## How does shear in a bent HSQ line respond to a change?

**Lecturer:** Take a long resist line of hydrogen silsesquioxane (HSQ), modelled as an isotropic, linearly elastic wall on a rigid substrate. Its width is $W$ = 20 nm and its height is $H=5W$ = 100 nm. A net pressure $p$ pushes uniformly on one side wall. The model assumes $p$ = 1 MPa, a Young's modulus $E$ = 5 GPa and a Poisson ratio $\nu$ = 0.2. Deflections are small, and the line is long enough for plane strain: no strain along its length.

The top edge moves by $\delta_b$ through bending and by $\delta_s$ through shear. Call $\varphi=\delta_s/\delta_b$ the shear fraction. Here is the question. How do $\varphi$ and the total deflection $\delta_b+\delta_s$ respond if one thing is changed and the rest is kept?

- **A.** The height is halved.
- **B.** Young's modulus is doubled.
- **C.** The Poisson ratio rises to an assumed 0.4.
- **D.** The pressure acts on the lower half of the wall alone.
- **E.** The line is free to strain along its length, so the stress in that direction vanishes.

**Student:** Before I predict anything, I want to see where $\varphi$ comes from. Why should shear add to bending at all?

**Lecturer:** Because a cross-section can turn, and the material can also slide between neighbouring cross-sections. Let $z$ run up from the substrate, let $w(z)$ be the sideways displacement and $\psi(z)$ the rotation of the section. Per unit length of line, Timoshenko's equations are

$$D\,\psi'=M,\qquad w'=\psi+\frac{V}{kGW},$$

with the moment $M=p(H-z)^2/2$ and the shear force $V=p(H-z)$ from the load above $z$. The clamped base sets $w(0)=\psi(0)=0$. Integrating twice gives

$$w(H)=\underbrace{\int_0^H\frac{M\,(H-z)}{D}\,dz}_{\delta_b}+\underbrace{\int_0^H\frac{V}{kGW}\,dz}_{\delta_s}
=\frac{pH^4}{8D}+\frac{pH^2}{2kGW}.$$

**Student:** And the stiffnesses?

**Lecturer:** With no strain along the line and no normal stress across its width, the vertical stress is $E/(1-\nu^2)$ times the vertical strain. Hence

$$D=\frac{EW^3}{12(1-\nu^2)},\qquad G=\frac{E}{2(1+\nu)}.$$

The shear factor $k$ is fixed by an energy convention. The shear stress across the width is taken as the parabola $\tau=\frac{3V}{2W}\left(1-\frac{4y^2}{W^2}\right)$, with $y$ measured from the mid-plane. Its energy is set equal to that of the beam:

$$\int_{-W/2}^{W/2}\frac{\tau^2}{2G}\,dy=\frac{3V^2}{5GW}=\frac{V^2}{2kGW}\quad\Rightarrow\quad k=\frac56 .$$

Insert all three:

$$\delta_b=\frac{3(1-\nu^2)\,pH^4}{2EW^3},\qquad \delta_s=\frac{6(1+\nu)\,pH^2}{5EW},$$

$$\boxed{\varphi=\frac{4}{5(1-\nu)}\left(\frac{W}{H}\right)^2}$$

For the starting line, $\delta_b$ = 3.60 nm and $\delta_s$ = 0.144 nm, so $\varphi$ = 4 %. That is a fraction of the bending part. As a share of the total it is $\varphi/(1+\varphi)$ = 3.85 %.

### A. Half the height

**Student:** A shorter line is stiffer and moves less. Shouldn't the shear correction shrink with everything else?

**Lecturer:** The shear deflection does shrink. The question about $\varphi$ is whether it shrinks faster than bending. What does each part owe to the height?

**Student:** Bending goes as $H^4$ and shear as $H^2$. So bending loses a factor of 16 and shear a factor of 4. The fraction must grow, by a factor of 4.

**Lecturer:** That is the prediction: $\varphi$ up, total down. Now calculate:

$$\varphi_A=\frac{4}{5(1-\nu)}\left(\frac{2W}{H}\right)^2=4\varphi .$$

This gives 16 %. The two parts are 0.225 nm and 0.0360 nm, and the total falls from 3.74 nm to 0.261 nm.

Halving the height takes the line from the right-hand mark to the left-hand one in the plot, which shows both deflections against $H/W$ on logarithmic axes, with $W$ = 20 nm, $p$ = 1 MPa, $E$ = 5 GPa and $\nu$ = 0.2 held fixed. Both curves fall towards shorter lines, but bending falls more steeply, so the gap between them narrows and $\varphi$ grows.

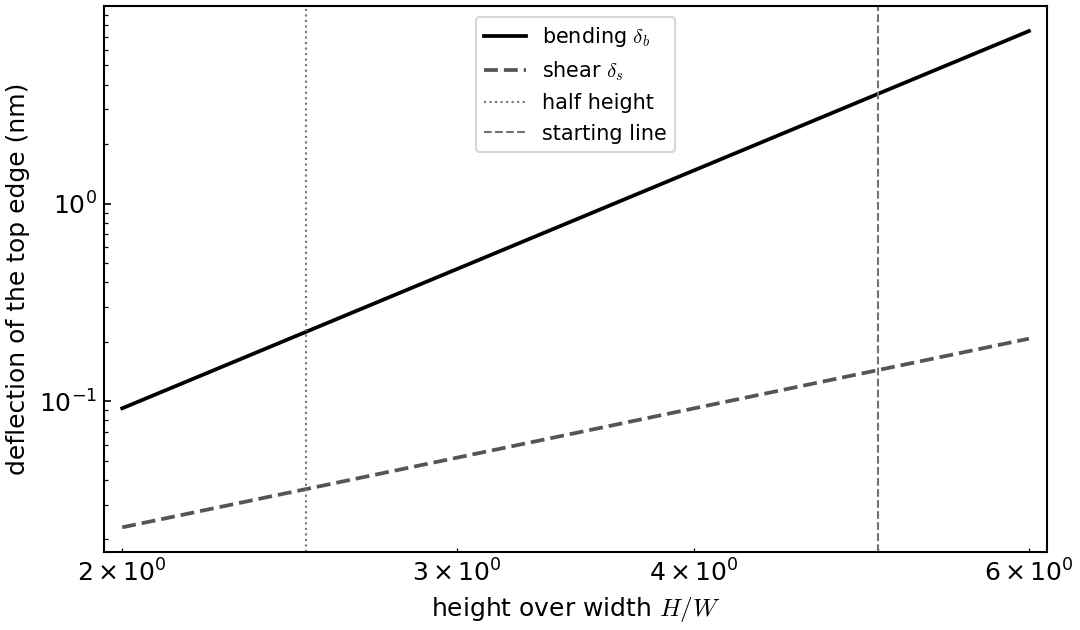

### B. Twice the Young's modulus

**Student:** A stiffer material resists bending. Then shear should get a larger share.

**Lecturer:** Does it resist sliding any less well?

**Student:** No. At fixed $\nu$, $G$ is proportional to $E$, and so is $D$. Both deflections are halved, and $\varphi$ stays put.

**Lecturer:** The calculation agrees, because $E$ cancels from the boxed result. The fraction remains 4 %, while the total drops to 1.87 nm. The pressure cancels in the same way: doubling $p$ doubles both parts and leaves $\varphi$ alone.

### C. A larger Poisson ratio

**Student:** Here I have a firm view. Raising $\nu$ at fixed $E$ lowers $G$. The line gets softer in shear, so $\varphi$ rises and the total rises too.

**Lecturer:** The first half is sound. For the second, look at what $\nu$ does to bending.

**Student:** The line cannot strain along its length, and that constraint stiffens it by $1/(1-\nu^2)$. So bending falls while shear grows. Both push $\varphi$ up, but they pull the total in opposite directions.

**Lecturer:** Then compare their sizes. The fraction changes by

$$\frac{\varphi_C}{\varphi}=\frac{1-\nu}{1-\nu_C},$$

where $\nu_C$ is the new Poisson ratio. The factor is 1.33, and $\varphi_C$ = 5.33 %. For the total, differentiate:

$$\frac{d(\delta_b+\delta_s)}{d\nu}=\frac{pH^2}{EW}\left[\frac65-3\nu\left(\frac{H}{W}\right)^2\right].$$

The bracket changes sign at

$$\nu^*=\frac25\left(\frac{W}{H}\right)^2,$$

which is 0.0160 for this line. Our starting value lies above $\nu^*$, so the total falls all the way from $\nu$ to $\nu_C$. It ends at 3.32 nm.

**Student:** So the shear fraction rises while the line as a whole deflects less.

**Lecturer:** Yes. The bending part loses 0.450 nm, and the shear part gains 0.0240 nm.

### D. Pressure on the lower half alone

**Student:** The upper half carries no load now. Isn't this just case A again, a line of half the height?

**Lecturer:** For one of the two parts it is. Place a small force $q$ per unit length of line at height $s$. At the top edge it produces

$$\text{shear: }\frac{q\,s}{kGW},\qquad \text{bending: }\frac{q\,s^2(3H-s)}{6D}.$$

What happens above the force?

**Student:** There is no shear force there, so no further sliding. But the sections at height $s$ have turned, and the unloaded part above leans over with them. That adds bending deflection at the top.

**Lecturer:** So the shear part is the same as in case A, and the bending part is larger than in case A. That puts $\varphi_D$ below $\varphi_A$. How does it compare with the starting line?

**Student:** I divide the two contributions. Shear over bending goes as $1/[s(3H-s)]$, and that decreases from the base to the top. The upper half of the load was the part with the lowest ratio. Taking it away raises $\varphi$.

**Lecturer:** So $\varphi_D$ lies between $\varphi$ and $\varphi_A$. For the size, let the pressure reach up to $\lambda H$ and integrate with $q=p\,ds$:

$$\delta_s(\lambda)=\lambda^2\,\delta_s,\qquad \delta_b(\lambda)=\frac{\lambda^3(4-\lambda)}{3}\,\delta_b,\qquad \varphi(\lambda)=\frac{3}{\lambda(4-\lambda)}\,\varphi .$$

At $\lambda=1/2$ the shear part falls to 1/4 and the bending part to 7/48. The fraction therefore rises by 12/7, to 6.86 %. The total is 0.561 nm.

### E. No constraint along the line

**Student:** If the line may strain along its length, it is softer. I would expect more deflection of both kinds.

**Lecturer:** Which of the two stiffnesses contains the constraint?

**Student:** $D$ does, through $1-\nu^2$. Sliding in the plane of the cross-section calls for no strain along the line, so $G$ stays as it is. Then bending grows, shear does not, and $\varphi$ falls. It falls by little, because $\nu^2$ is small here.

**Lecturer:** Put $D=EW^3/12$ and keep $k=5/6$, since the parabola and its energy are unchanged:

$$\varphi_E=\frac45(1+\nu)\left(\frac{W}{H}\right)^2=(1-\nu^2)\,\varphi .$$

The factor is 0.960, and the fraction becomes 3.84 %. The total rises to 3.89 nm.

### The answers side by side

| Case | $\delta_b$ (nm) | $\delta_s$ (nm) | $\varphi$ (%) | Total (nm) |
|---|---|---|---|---|
| Starting line | 3.60 | 0.144 | 4 | 3.74 |
| A. Half height | 0.225 | 0.0360 | 16 | 0.261 |
| B. Double $E$ | 1.80 | 0.0720 | 4 | 1.87 |
| C. Larger $\nu$ | 3.15 | 0.168 | 5.33 | 3.32 |
| D. Lower half loaded | 0.525 | 0.0360 | 6.86 | 0.561 |
| E. Free along its length | 3.75 | 0.144 | 3.84 | 3.89 |

**Student:** In every row where $\varphi$ goes up, the total goes down, and in case E it is the other way round. Can I use that as a rule?

**Lecturer:** Test it on case C, but start from $\nu=0$ and stop at $\nu^*$.

**Student:** The boxed result says $\varphi$ rises with $\nu$. Below $\nu^*$ the bracket is positive, so the total rises as well. Both go up, and the rule is dead.

**Lecturer:** What survives is the method. Ask how the change acts on $\delta_b$ and on $\delta_s$ separately. Their ratio gives the response of $\varphi$, and their sum gives the response of the line.